The authors calculate the outcome probabilities for an ideal spin $j=10$, prepared with projection $m=5$ (units of $\hbar$) and rotated by $\beta$ about the $y$ axis. They conclude that the map confirms the sense of the rotation, with $+z$ turning towards $+x$. The detailed chequered pattern makes this tempting, but I don't think it follows.

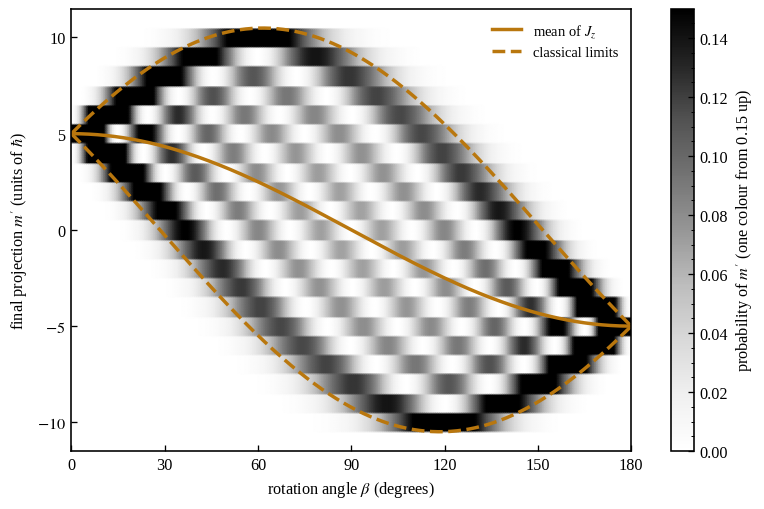

Look at the column at 90°. The mean passes through $m'=0$, where the map itself is white, and the strongest shading lies near the two dashed limits. A rotation by −90° would give exactly the same column. Reversing $\beta$ multiplies the amplitude for each $m'$ by $(-1)^{m'-5}$, so the relative sign of neighbouring rows changes, and squaring removes it. The chequered pattern does record interference, but between contributions to the same $m'$. The sense of rotation is held in the relative phases between different $m'$, which the map doesn't show. The orange curves don't help either: the mean is even in $\beta$, and the two limits merely change places.

Either of two additions would settle the point.

1. Plot the mean of $J_x$. For the stated sense it is $5\sin\beta$, so at 90° it equals $+5$; for the opposite sense it equals $-5$.

2. Apply a second rotation about $y$, by +90° and of independently established sense, to the state at 90°, before $J_z$ is evaluated. The figure already contains both possible answers. If the first rotation was +90°, the total is 180° and all the probability lies at $m'=-5$, as at the right edge. If it was −90°, the second rotation undoes it and all the probability returns to $m'=+5$, as at the left edge.

The second rotation must not simply reuse the sign convention under test. If both senses were reversed together, the total would be −180°, and the outcome would again be $m'=-5$.